A doublet state with orbital projection $\Lambda\ge 1$, rotational constant $B$ and spin–orbit constant $A=YB$ has two levels for each total angular momentum $J\ge\Lambda+\tfrac12$:

$$E_\pm=B\left[(J+\tfrac12)^2-\Lambda^2\right]\pm\frac B2\sqrt{4(J+\tfrac12)^2+Y(Y-4)\Lambda^2}.\tag{1}$$

This is the Hill–Van Vleck formula. Comments 1–5 derive it, comments 6–11 work out its states and limits, and comment 12 applies it to a model of OH.

**1. On the premises.** The molecule is diatomic, with a fixed bond length $r$ and reduced mass $\mu$, so that $B=\hbar^2/(2\mu r^2)>0$. Angular momenta are in units of $\hbar$: $\mathbf L$ is the electronic orbital momentum, $\mathbf S$ the spin with $S=\tfrac12$, and $\mathbf R$ the rotation of the nuclei. The Hamiltonian is

$$H=B\,\mathbf R^2+A\,\mathbf L\cdot\mathbf S,\qquad \mathbf R=\mathbf J-\mathbf L-\mathbf S,\tag{2}$$

with a constant $A$ of either sign. It contains no spin–rotation term, nuclear spin or external field. We restrict $H$ to one electronic state, whose two orbital functions have $L_z=\pm\Lambda$, and omit couplings to other electronic states. These premises set the range of validity of (1); they put no condition on the size of $Y$.

The molecular axes $\mathbf e_x,\mathbf e_y,\mathbf e_z$ are right-handed, with $\mathbf e_z$ along the bond, and are oriented by three Euler angles. The nuclei carry no angular momentum about the bond, so the physical states are those with $R_z=0$. Writing $\Sigma$ and $\Omega$ for the eigenvalues of $S_z$ and $J_z$, we have $\Omega=\Lambda+\Sigma$ for the orbital function with $L_z=+\Lambda$.

**2. On the reversed commutators.** A molecular component $J_a=\mathbf e_a\cdot\mathbf J$ is a scalar product, so it commutes with the laboratory components $J_i$. It does not commute with the axes, which are vectors: $[J_i,e_{aj}]=i\epsilon_{ijk}e_{ak}$, with repeated indices summed. Therefore

$$[J_a,J_b]=e_{bj}\,[e_{ai},J_j]\,J_i=-i(\mathbf e_a\times\mathbf e_b)\cdot\mathbf J=-i\epsilon_{abc}J_c .$$

The spin does not act on the axes, so its molecular components obey $[S_a,S_b]=+i\epsilon_{abc}S_c$. Each $S_b=\mathbf e_b\cdot\mathbf S$ is a scalar that also commutes with the axes, and hence it commutes with every $J_a$. The same argument holds for $L_b$.

Define $J_\pm=J_x\pm iJ_y$ and $S_\pm=S_x\pm iS_y$. The reversed sign gives $[J_z,J_\pm]=\mp J_\pm$: it is $J_-$ that raises $\Omega$, whereas $S_+$ raises $\Sigma$. It also gives $J_+J_-=\mathbf J^2-J_z^2-J_z$, which fixes the norm of $J_-|\Omega\rangle$. With phases chosen to make the elements positive,

$$\langle\Omega+1|J_-|\Omega\rangle=\sqrt{J(J+1)-\Omega(\Omega+1)},\qquad \langle\tfrac12|S_+|{-\tfrac12}\rangle=1.\tag{3}$$

**3. On what becomes of $L_x$ and $L_y$.** Since $R_z=0$,

$$\mathbf R^2=(J_x-S_x)^2+(J_y-S_y)^2-2\left[(J_x-S_x)L_x+(J_y-S_y)L_y\right]+L_x^2+L_y^2 .$$

The operators $L_x$ and $L_y$ change $L_z$ by one unit. The two retained orbital functions differ by $2\Lambda\ge2$, so terms linear in $L_x$ or $L_y$ have no elements in the retained space. This removes the square bracket and reduces $\mathbf L\cdot\mathbf S$ to $L_zS_z$.

The sum $L_x^2+L_y^2$ commutes with $L_z$. Reflection in a plane containing the bond shows that it has the same mean value in both orbital functions. It therefore adds a constant, which we absorb into the zero of energy. Expanding the remaining squares gives

$$H=AL_zS_z+B\left(\mathbf J^2-J_z^2+\mathbf S^2-S_z^2\right)-B\left(J_+S_-+J_-S_+\right).\tag{4}$$

The last term is the spin-uncoupling operator. It changes $\Sigma$ and $\Omega$ by the same unit, so it conserves $L_z=\Omega-\Sigma$ and respects $R_z=0$.

**4. On why the matrix is two by two.** Equation (4) conserves $J$, its laboratory projection $M$, and $L_z$. For $L_z=+\Lambda$ two functions remain, those of Hund's case (a):

$$|1\rangle=|\Sigma=+\tfrac12,\ \Omega=\Lambda+\tfrac12\rangle,\qquad |2\rangle=|\Sigma=-\tfrac12,\ \Omega=\Lambda-\tfrac12\rangle .$$

Introduce

$$x=J+\tfrac12,\qquad q=\sqrt{x^2-\Lambda^2},\qquad \delta=\tfrac12(Y-2)\Lambda .$$

Using $J(J+1)=x^2-\tfrac14$ and $S(S+1)-\Sigma^2=\tfrac12$, the diagonal elements are

$$\pm\tfrac12A\Lambda+B\left[x^2-\tfrac14-(\Lambda\pm\tfrac12)^2+\tfrac12\right]=B(q^2\pm\delta),$$

with the upper sign for $|1\rangle$. By (3), the off-diagonal element is

$$-B\sqrt{x^2-\tfrac14-(\Lambda-\tfrac12)(\Lambda+\tfrac12)}=-Bq .$$

Thus

$$H=B\begin{pmatrix}q^2+\delta&-q\\-q&q^2-\delta\end{pmatrix}.\tag{5}$$

The diagonal elements differ by $(A-2B)\Lambda$. The shift by $2B\Lambda$ comes from the term $-BJ_z^2$, because the two values of $\Omega^2$ differ by $2\Lambda$.

Reversing the signs of $L_z$, $\Sigma$ and $\Omega$ together leaves all these elements unchanged. The block with $L_z=-\Lambda$ therefore repeats the eigenvalues, and each level comprises $2(2J+1)$ states.

**5. On where $Y(Y-4)$ comes from.** The secular equation of (5) is $(E/B-q^2)^2=\delta^2+q^2$, so

$$E_\pm=B(q^2\pm\rho),\qquad \rho=\sqrt{\delta^2+q^2}.\tag{6}$$

Now

$$4\rho^2=(Y-2)^2\Lambda^2+4x^2-4\Lambda^2=4x^2+Y(Y-4)\Lambda^2,$$

and (6) becomes (1). Although $Y(Y-4)$ is negative for $0<Y<4$, the radicand is a sum of squares. For $J\ge\Lambda+\tfrac12$ we have $q>0$, so it is positive, and the two levels of one $J$ do not cross as $Y$ varies.

**6. On the level without a partner.** The condition $|\Omega|\le J$ allows $J=\Lambda-\tfrac12$ for $|2\rangle$ but forbids it for $|1\rangle$. Here $q=0$, and the block has a single element:

$$E(J=\Lambda-\tfrac12)=-B\delta=\tfrac12(2B-A)\Lambda .\tag{7}$$

Formula (1) would offer both $+B|\delta|$ and $-B|\delta|$. The existing level is the upper root for $Y<2$ and the lower root for $Y>2$.

**7. On what uncouples.** For $q>0$ define an angle $0<\theta<\pi/2$ by $\cos2\theta=\delta/\rho$ and $\sin2\theta=q/\rho$. Multiplication by (5) confirms that the eigenvectors are

$$|+\rangle=\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,\qquad |-\rangle=\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .$$

The mean spin projection on the bond and the weight $w_a$ of the dominant case (a) function follow:

$$\langle S_z\rangle_\pm=\pm\frac{\delta}{2\rho},\qquad w_a=\frac12\left(1+\frac{|\delta|}{\rho}\right).\tag{8}$$

As $J$ grows, $\delta$ stays fixed and $\rho$ increases without bound. For $\delta\ne0$, $|\langle S_z\rangle|$ thus falls monotonically towards zero: rotation uncouples the spin from the bond. The function $|1\rangle$ dominates the upper level if $Y>2$ and the lower level if $Y<2$.

**8. On the signs in case (a).** Label each level by its dominant $\Omega$. By comment 7, for either sign of $\delta$,

$$E_{\Omega=\Lambda\pm1/2}=Bq^2\pm B\delta\sqrt{1+q^2/\delta^2}.$$

The root is expanded with the identity, valid for $u\ge-1$,

$$\sqrt{1+u}=1+\frac u2-\frac{u^2}{2\left(1+\sqrt{1+u}\right)^2}.\tag{9}$$

For $u\ge0$ the last term is at most $u^2/8$ in magnitude. With $u=q^2/\delta^2\ll1$,

$$E_{\Omega=\Lambda\pm1/2}\simeq\pm\tfrac12(A-2B)\Lambda+B_{\rm eff}\,q^2,$$

with an error of at most $Bq^4/(8|\delta|^3)$. Since $q^2$ differs from $J(J+1)$ by a constant, its coefficient is the effective rotational constant:

$$B_{\rm eff}=B\left[1\pm\frac{B}{(A-2B)\Lambda}\right]\simeq B\left(1\pm\frac{B}{A\Lambda}\right).\tag{10}$$

The second form needs $|Y|\gg2$. Here the upper sign belongs to $\Omega=\Lambda+\tfrac12$ and $A$ keeps its sign, whereas the signs in (1) order the levels by energy. For either sign of $\delta$, the lower ladder has the smaller $B_{\rm eff}$.

The condition for case (a), $2q\ll|Y-2|\Lambda$, involves $J$ as well as $Y$. At any fixed $Y$ it restricts (10) to sufficiently low $J$.

**9. On recognising case (b).** Let $\mathbf N=\mathbf J-\mathbf S$. Its component along the bond is $\Lambda$, so by comment 3 the Hamiltonian at $A=0$ is $B(\mathbf N^2-\Lambda^2)$. Its eigenvectors, which have definite $N$, are the functions of Hund's case (b). At $Y=0$ we have $\rho=x$, and (6) gives

$$E_\pm=B\left[x(x\pm1)-\Lambda^2\right].$$

The upper level therefore has $N=J+\tfrac12$ and the lower has $N=J-\tfrac12$. Because the levels do not cross, these serve as labels at every $Y$. The unpaired level (7) has $N=\Lambda$ and is a pure function of both cases.

The case (b) functions have the angle $\theta_0$ with $\cos2\theta_0=-\Lambda/x$ and $\sin2\theta_0=q/x$. The subtraction formulas give

$$\cos2(\theta_0-\theta)=\frac{x^2-\tfrac12Y\Lambda^2}{x\rho},\qquad \sin2(\theta_0-\theta)=\frac{Y\Lambda q}{2x\rho}.$$

The weight of the case (b) function that labels a level is consequently

$$w_b=\cos^2(\theta_0-\theta)=\frac12\left(1+\frac{x^2-\tfrac12Y\Lambda^2}{x\rho}\right).\tag{11}$$

Define

$$\varepsilon=\frac{|Y|\Lambda}{2x}=\frac{|A|\Lambda}{B(2J+1)}.$$

Since $q<x$ and $\Lambda<x$, for $\varepsilon<1$ the cosine above is positive and $|\tan2(\theta_0-\theta)|\le\varepsilon/(1-\varepsilon)$. Hence $w_b\to1$ when $B(2J+1)\gg|A|\Lambda$, which at large $J$ reads $2BJ\gg|A|\Lambda$.

For an inverted doublet, $Y<0$, we have $|\delta|=\tfrac12(2-Y)\Lambda$, and subtracting (8) from (11) gives

$$w_b-w_a=\frac{(x-\Lambda)\left(x-\tfrac12|Y|\Lambda\right)}{2x\rho}.\tag{12}$$

The paired levels are thus closer to case (a) for $\varepsilon>1$ and closer to case (b) for $\varepsilon<1$.

**10. On the splitting left in case (b).** Write $\rho=x\sqrt{1+u}$, now with $u=Y(Y-4)\Lambda^2/(4x^2)$. As $|u|\le\varepsilon^2+2\varepsilon$, equation (9) gives, for $\varepsilon\ll1$,

$$\rho\simeq x+\frac{Y(Y-4)\Lambda^2}{8x}.$$

The two levels of one $N>\Lambda$ come from different matrices. The level $J=N-\tfrac12$ is the upper root with $x=N$, and the level $J=N+\tfrac12$ is the lower root with $x=N+1$. The common term $B[N(N+1)-\Lambda^2]$ cancels in their difference:

$$\Delta_N=E_+(N-\tfrac12)-E_-(N+\tfrac12)\simeq\left(\frac{A^2}{B}-4A\right)\frac{\Lambda^2(2N+1)}{8N(N+1)}.\tag{13}$$

The terms in $A$ and in $A^2$ both fall as $1/N$. Their ratio has the magnitude $|Y|/4$, so increasing $N$ does not make first-order perturbation theory in $A$ sufficient for this splitting.

**11. On the twin value $4-Y$.** Replacing $Y$ by $4-Y$ reverses $\delta$ and leaves $\rho$ unchanged. The paired energies therefore cannot distinguish the two values. The eigenvectors differ, since $\theta$ becomes $\pi/2-\theta$, and the unpaired level (7) changes sign. In particular, $Y=4$ reproduces the paired energies of $Y=0$, although (11) then gives $w_b=1-\Lambda^2/x^2<1$.

**12. On the numbers for a model of OH $X\,{}^2\Pi$.** Take $\Lambda=1$ and the assumed parameters $B$ = 18.5 cm⁻¹ and $Y$ = −7.5, so that $A$ = -138.75 cm⁻¹. Energies are divided by $hc$ and refer to the zero chosen in comment 3. All results are those of this model.

Here $\delta$ = −4.75 is negative. The lower ladder is therefore mainly $\Omega=\tfrac32$, and the unpaired level $J=\tfrac12$ belongs to the upper ladder. Equations (1), (7), (8) and (11) give:

| $J$ | $E_-$ (cm⁻¹) | $E_+$ (cm⁻¹) | $w_a$ | $w_b$ |
|---|---|---|---|---|
| 1/2 | none | 87.9 | 1 | 1 |
| 3/2 | -38.0 | 149.0 | 0.970 | 0.883 |
| 5/2 | 45.7 | 250.3 | 0.930 | 0.884 |
| 7/2 | 164.1 | 390.9 | 0.888 | 0.903 |
| 21/2 | 1999.1 | 2440.9 | 0.699 | 0.975 |
| 41/2 | 7742.1 | 8537.9 | 0.610 | 0.992 |

At low $J$, the first form of (10) gives $B_{\rm eff}$ = 16.55 cm⁻¹ for $\Omega=\tfrac32$ and 20.45 cm⁻¹ for $\Omega=\tfrac12$. The step from $J=\tfrac32$ to $\tfrac52$ in the lower ladder is then $5B_{\rm eff}$ = 82.8 cm⁻¹, against 83.8 cm⁻¹ from (1). The second form of (10), which drops $2B$ beside $A$, lies further off at 80.2 cm⁻¹.

At $N$ = 20, equation (13) gives a splitting of 19.5 cm⁻¹, against 19.2 cm⁻¹ from (1). The term linear in $A$ supplies 6.8 cm⁻¹, less than half of either value.

Between these regimes, $\varepsilon=1$ falls at $J=\tfrac12(|Y|-1)$ = 3.25. By (12), the levels of the model with $J=\tfrac32$ and $\tfrac52$ are closer to case (a), and those from $J=\tfrac72$ upward are closer to case (b).

The weights $w_a$ and $w_b$ of the paired levels, from (8) and (11), are plotted against $J$, treated as continuous, for $\Lambda=1$ and $Y$ = −7.5. The curves cross at $J$ = 3.25, where $\varepsilon=1$. Beyond this point $w_b$ rises towards 1, while $w_a$ continues to fall towards $\tfrac12$ as rotation uncouples the spin from the bond.

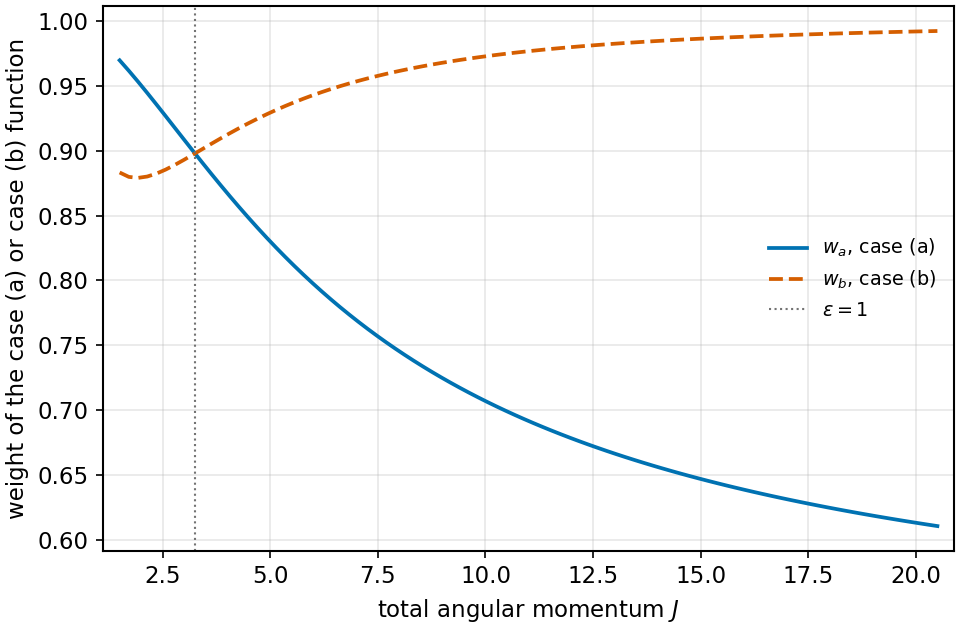

